Put a few nanometres of transparent oxide on glass, and the reflected brightness hardly changes. Put on the same thickness of metal, and it changes at once. I want to show you why the oxide's effect vanishes to first order in thickness. We need the reflected wave's amplitude $r$, a complex number, because the detector sees only $R=|r|^2$: the squared distance from the origin, over here at the right.

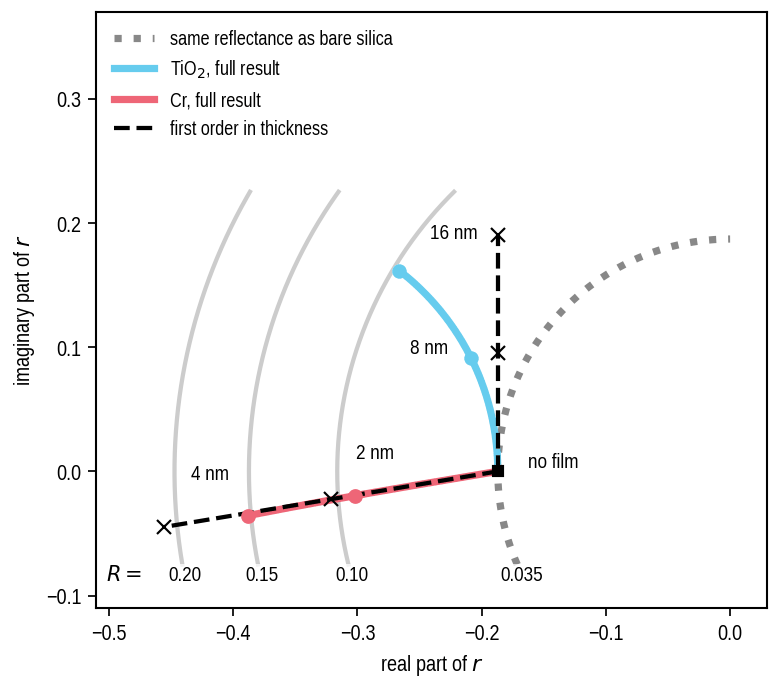

Start at the black square, bare silica in vacuum, with red light at 633 nm arriving head-on. Walk along the dotted circle and the brightness stays the same. Now look at how the blue titanium dioxide curve leaves the square: along that circle. The salmon chromium curve cuts almost straight outward.

A very thin film acts as a sheet of driven dipoles that adds its own small wave to the reflection. Without absorption, in film or glass, that wave is a quarter cycle out of step with the bare reflection. On this plane, that is a right-angle turn: the phase of $r$ moves, its length doesn't. Absorption supplies a part in line with the bare reflection, and here it lengthens $r$.

So what brightens the oxide at all? Take 8 nm. The cross on the vertical dashed line sits about 0.095 up, so by Pythagoras it adds $0.095^2\approx0.009$ to $R$. But the blue dot lies further left, near $(-0.21,\,0.09)$. That gives $R\approx0.052$, against 0.035 for bare silica: a gain of 0.017. About half comes from stepping off along the tangent, the rest from the path bending outward. Both grow as thickness squared.

Now compare the 16 nm blue dot with the 2 nm salmon dot, and see which grey arc each has nearly reached. These are ideal, uniform layers with typical indices; a real 2 nm chromium film may well differ.

And if your film is transparent and very thin, measure phase. That is where its first-order signal went.